\section*{Where do cells stop when the program steps are finer than the verify noise?}

I model the programming of a memory cell. Each pulse raises the threshold voltage by $V_s=$ 5 mV. After each pulse a sense amplifier compares the threshold with the program-verify level $V_P$, and programming ends at the first pass. The amplifier has Gaussian noise with a standard deviation of $s=$ 30 mV, drawn afresh at every verify. Without noise, a cell that starts below $V_P$ would stop less than one step above it. With noise, most of my cells stop below $V_P$. What is the distribution of the stopping threshold, and can I use $s\sqrt{2\ln(s/V_s)}$ for the shift?

\section*{Answer}

Each verify below $V_P$ is another chance to pass by error, and small steps provide many such chances. In your case the mean stopping threshold lies 27.0 mV below $V_P$. The square-root formula is the leading term for extremely fine steps, and at your step size it gives 56.8 mV. The six problems below derive both statements.

The premises are these. Every pulse raises the threshold $v$ by the same $V_s$. A verify reads $v+n$, where $n$ is Gaussian with mean zero and standard deviation $s$, independent from one verify to the next. The cell passes if $v+n\ge V_P$, and its threshold then stays where it is. The starting threshold is taken to the limit far below $V_P$, and its position within one step is uniformly distributed. I write
\begin{equation}
x=\frac{v-V_P}{s},\qquad \lambda=\frac{s}{V_s},\qquad
\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad
\Phi(x)=\int_{-\infty}^{x}\varphi(t)\,dt .
\end{equation}

\subsection*{Problem 1: the staircase}

Find the probability $p(v)$ that a cell with threshold $v$ passes one verify, and the probability density $f(v)$ of the stopping threshold for any step size.

\textbf{Solution.} The cell passes if $n\ge V_P-v$. By the symmetry of the Gaussian this has the probability
\begin{equation}
p(v)=\Phi\!\left(\frac{v-V_P}{s}\right).
\label{eq:pass}
\end{equation}
To stop at $v$, the cell must have failed at $v-V_s$, $v-2V_s$ and all earlier levels, and must then pass at $v$. The noise values are independent, so these probabilities multiply.

Because the starting position within a step is uniform, the staircase has a level in a short interval $dv$ with probability $dv/V_s$. Hence
\begin{equation}
f(v)=\frac{p(v)}{V_s}\prod_{j=1}^{\infty}\bigl[1-p(v-jV_s)\bigr].
\label{eq:product}
\end{equation}
The product converges to a positive value because $\Phi$ falls faster than an exponential towards $-\infty$. Above $V_P$ every verify passes with a probability of more than one half, so the cell stops with certainty and $f$ integrates to 1.

\subsection*{Problem 2: from the product to a hazard}

Define the hazard $h$, which is the pass probability per volt of threshold rise, and its integral $H$:
\begin{equation}
h(v)=\frac{1}{V_s}\,\Phi\!\left(\frac{v-V_P}{s}\right),\qquad
H(v)=\int_{-\infty}^{v}h(v')\,dv' .
\label{eq:hazard}
\end{equation}
Show that $f$ tends to $h\,e^{-H}$ when $V_s/s\to0$.

\textbf{Solution.} Write the product in \eqref{eq:product} as $e^{-\Lambda(v)}$, so that $f=h\,e^{-\Lambda}$ with
\begin{equation}
\Lambda(v)=-\sum_{j=1}^{\infty}\ln(1-p_j),\qquad p_j=p(v-jV_s).
\end{equation}
Two inequalities enclose $\Lambda$. First, $p$ increases with $v$, so on each step its integral lies between $V_s$ times its value at the lower end and $V_s$ times its value at the upper end. Summing over all steps below $v$ gives
\begin{equation}
\sum_{j\ge1}p_j\;\le\;H(v)\;\le\;p(v)+\sum_{j\ge1}p_j .
\end{equation}
Second, $-\ln(1-p_j)=\int_0^{p_j}dt/(1-t)$ lies between $p_j$ and $p_j/(1-p_j)$, and $p_j\le p(v)$. Together they yield
\begin{equation}
H-p\;\le\;\Lambda\;\le\;\frac{H}{1-p},
\label{eq:bounds}
\end{equation}
where $H$, $p$ and $\Lambda$ are all taken at $v$.

Now hold $H$ fixed and let $\lambda=s/V_s$ grow. In the scaled variable, $H=\lambda\int_{-\infty}^{x}\Phi(t)\,dt$. The integral must therefore shrink to zero, which forces $x\to-\infty$ and $p\to0$. Both bounds in \eqref{eq:bounds} then tend to $H$, and
\begin{equation}
f(v)\;\longrightarrow\;h(v)\,e^{-H(v)} .
\label{eq:density}
\end{equation}
The right side equals $-\frac{d}{dv}e^{-H}$. It integrates to 1 because $H$ runs from 0 to infinity.

If $H$ itself is used as the variable, the density of the stopping point is $f/h=e^{-\Lambda}$, and it tends to $e^{-H}$ at every $H$. By Scheff\'e's theorem the distributions converge as well: the share of cells that stop before $H$ reaches a value $\tau$ tends to $1-e^{-\tau}$.

\subsection*{Problem 3: the integral in closed form}

Evaluate $H$. Then find, for the density \eqref{eq:density}, the share of cells that stop below $V_P$ and the condition for the median to lie there.

\textbf{Solution.} Since $\varphi'=-x\varphi$, the function
\begin{equation}
G(x)=x\,\Phi(x)+\varphi(x)
\label{eq:G}
\end{equation}
has the derivative $\Phi+x\varphi-x\varphi=\Phi$, and it vanishes at $-\infty$. Therefore
\begin{equation}
H=\lambda\,G(x).
\end{equation}
At $v=V_P$ we have $G(0)=1/\sqrt{2\pi}$. The share that has stopped by then is
\begin{equation}
P(v<V_P)=1-\exp\!\left(-\frac{s}{\sqrt{2\pi}\,V_s}\right).
\label{eq:share}
\end{equation}
This exceeds one half if $s/V_s>\sqrt{2\pi}\,\ln2$, which is 1.74. The median then lies a distance $ys$ below $V_P$, with $y>0$ fixed by
\begin{equation}
\lambda\,G(-y)=\ln 2 .
\label{eq:median}
\end{equation}

\subsection*{Problem 4: the law for very fine steps}

Find how the distance below $V_P$ grows as $\lambda\to\infty$.

\textbf{Solution.} Consider the point where $H=\tau$ with $\tau$ fixed, and call its distance below $V_P$ again $ys$. The median is the case $\tau=\ln2$. Exchanging the order of integration in $\int_{-\infty}^{-y}\Phi(t)\,dt$ gives
\begin{equation}
G(-y)=\int_0^\infty u\,\varphi(y+u)\,du
=\varphi(y)\int_0^\infty u\,e^{-yu-u^2/2}\,du .
\end{equation}
With $1-u^2/2\le e^{-u^2/2}\le1$ the last integral is enclosed by elementary ones:
\begin{equation}
\frac{\varphi(y)}{y^2}\left(1-\frac{3}{y^2}\right)\;\le\;G(-y)\;\le\;\frac{\varphi(y)}{y^2}.
\label{eq:tail}
\end{equation}
Insert this in $\lambda G(-y)=\tau$ and take the logarithm:
\begin{equation}
\ln\lambda=\frac{y^2}{2}+2\ln y+\frac12\ln(2\pi)+\ln\tau+\delta ,
\label{eq:log}
\end{equation}
where $\delta\ge0$ and $\delta\to0$ as $y\to\infty$. For large $y$ the first term on the right outgrows the others, so $2\ln\lambda/y^2\to1$ and
\begin{equation}
V_P-v\;\sim\;s\sqrt{2\ln(s/V_s)}\qquad (s/V_s\to\infty).
\label{eq:law}
\end{equation}
The sign $\sim$ means that the ratio of the two sides tends to 1. The leading term does not contain $\tau$, so it holds for every fixed quantile. By the convergence shown in Problem 2 it also holds for the staircase itself.

The approach to this limit is slow. For the median, $\frac12\ln(2\pi)+\ln\ln2$ is positive, so with $y\ge1$ all the correction terms in \eqref{eq:log} add up to a positive number, and \eqref{eq:law} overstates the distance. Solving \eqref{eq:median} numerically for your ratio and for two larger ones gives:

\begin{center}
\begin{tabular}{rccc}
$s/V_s$ & $y$ from \eqref{eq:median} & $\sqrt{2\ln(s/V_s)}$ & ratio \\
\hline
6 & 0.822 & 1.89 & 0.43 \\
1000 & 2.83 & 3.72 & 0.76 \\
1000000 & 4.50 & 5.26 & 0.86 \\
\end{tabular}
\end{center}

\subsection*{Problem 5: the spread for very fine steps}

Find the width of the interval between the threshold below which one tenth of the cells stop and the threshold below which nine tenths stop, as $\lambda\to\infty$.

\textbf{Solution.} The share $1-e^{-H}$ equals one tenth at $\tau_a=\ln(10/9)$ and nine tenths at $\tau_b=\ln10$. Let $x_a$ and $x_b$ be the corresponding positions. The logarithm of $H$ has the slope
\begin{equation}
\frac{d\ln H}{dx}=\frac{\Phi(x)}{G(x)} .
\end{equation}
The steps that led to \eqref{eq:tail}, applied to $\Phi(-y)=\int_0^\infty\varphi(y+u)\,du$, give
\begin{equation}
\frac{\varphi(y)}{y}\left(1-\frac{1}{y^2}\right)\;\le\;\Phi(-y)\;\le\;\frac{\varphi(y)}{y}.
\end{equation}
Hence at $x=-y$ the slope divided by $y$ tends to 1. By the mean value theorem, $\ln(\tau_b/\tau_a)$ equals $x_b-x_a$ times the slope at some point between $x_a$ and $x_b$. Both ends lie at $-\sqrt{2\ln\lambda}$ to leading order, and so does that point. The width is therefore
\begin{equation}
v_b-v_a\;\sim\;\frac{s\,\ln(\tau_b/\tau_a)}{\sqrt{2\ln(s/V_s)}} ,
\label{eq:width}
\end{equation}
with $\ln(\tau_b/\tau_a)=$ 3.08. Finer steps thus move the distribution down and make it narrower. To halve the width in \eqref{eq:width}, $\ln\lambda$ has to be four times as large, which means replacing $\lambda$ by $\lambda^4$.

\subsection*{Problem 6: steps of 5 mV with 30 mV of noise}

Find the mean, the standard deviation and the share of cells below $V_P$. Compare them with noiseless verify, and find the verify level that puts the mean at a wanted threshold $V_T$.

\textbf{Solution.} Here $\lambda=$ 6. Equation \eqref{eq:median} puts the median at $y=$ 0.822, which is 24.7 mV below $V_P$. A single verify at that threshold passes with probability 0.205. The limit in Problem 2 rested on $p\to0$, so the size of the error has to be checked. At this point $H=\ln2=$ 0.693, while the sum over the staircase gives $\Lambda=$ 0.627. The staircase density \eqref{eq:product} is therefore $e^{H-\Lambda}=$ 1.07 times the hazard density \eqref{eq:density} there.

To see what this does to the distribution as a whole, I evaluated both densities numerically. For the staircase, the mean and the standard deviation follow from integrals over \eqref{eq:product}, with the product taken to 40 factors and the integrals replaced by sums over points $s/2$ apart. Shifting all points by $s/4$ changes the mean and the mean square of $v-V_P$ by less than one part in ten thousand. The share of staircase cells that stop below a given threshold is one minus the probability of failing at every level below it, averaged over the position of the levels within a step.

\begin{center}
\begin{tabular}{lcc}
 & staircase \eqref{eq:product} & hazard \eqref{eq:density} \\
\hline
mean distance below $V_P$ (mV) & 27.0 & 25.6 \\
standard deviation (mV) & 18.7 & 20.0 \\
share stopping below $V_P$ (\%) & 94.2 & 90.9 \\
\end{tabular}
\end{center}

The last entry in the hazard column is \eqref{eq:share}. As a further comparison, 52.0 \% of the staircase cells stop below the median of the hazard density. The fine-step law \eqref{eq:law} gives 56.8 mV, which is 2.1 times the mean distance of the staircase. For your ratio of noise to step, use \eqref{eq:density} or \eqref{eq:product} instead of the square root.

The threshold $v$, measured from $V_P$, runs along the horizontal axis of the figure, which shows the staircase density \eqref{eq:product} and the hazard density \eqref{eq:density} for $V_s=$ 5 mV and $s=$ 30 mV. Both densities peak below $V_P$, and the staircase has the higher peak. The square-root law points to the lower tail, far below the mean of the staircase.

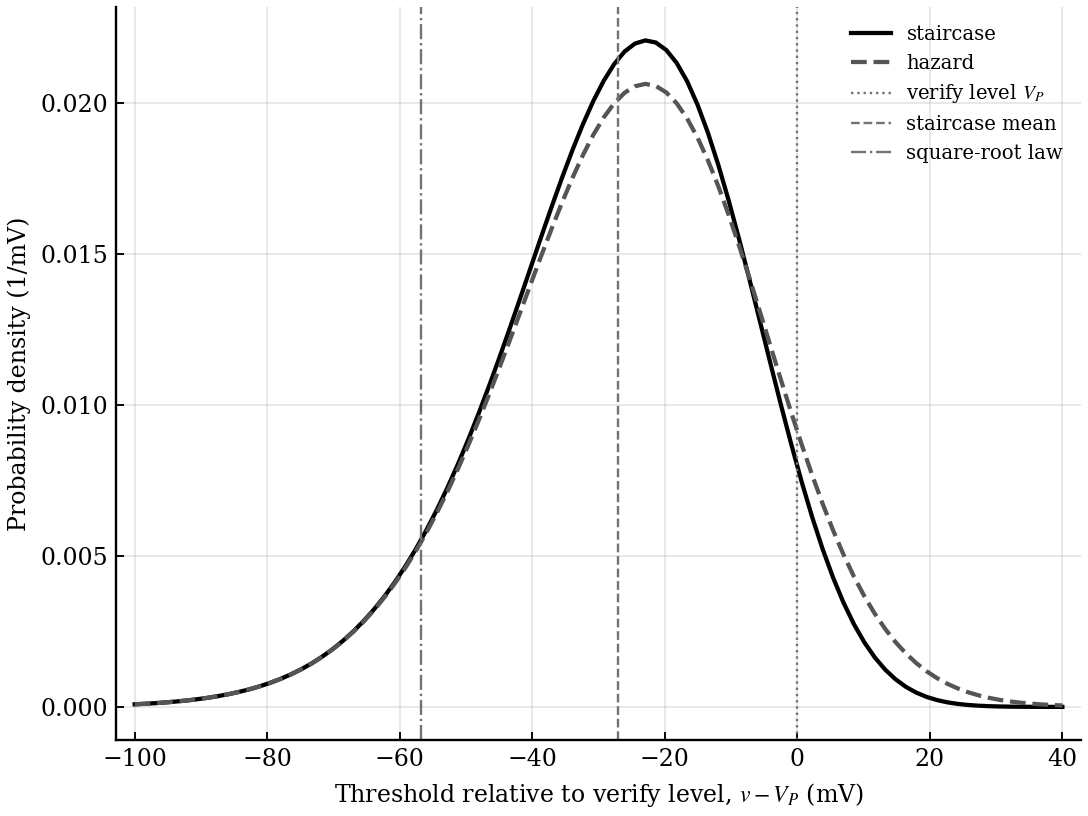

With noiseless verify, the stopping threshold would be uniformly distributed over one step above $V_P$. Its mean would lie $V_s/2=$ 2.50 mV above $V_P$, and its standard deviation would be $V_s/\sqrt{12}=$ 1.44 mV. The noise therefore moves the mean down by 29.5 mV in total and multiplies the standard deviation by 12.9.

The shift of the mean can be cancelled. The density \eqref{eq:product} depends on $v$ and $V_P$ through $v-V_P$ alone, so raising $V_P$ moves the whole distribution up by the same amount. To place the mean at $V_T$, set
\begin{equation}
V_P=V_T+d,\qquad d=-\int_{-\infty}^{\infty}(v-V_P)\,f(v)\,dv ,
\end{equation}
with $d=$ 27.0 mV. The standard deviation of 18.7 mV stays as it is under this correction.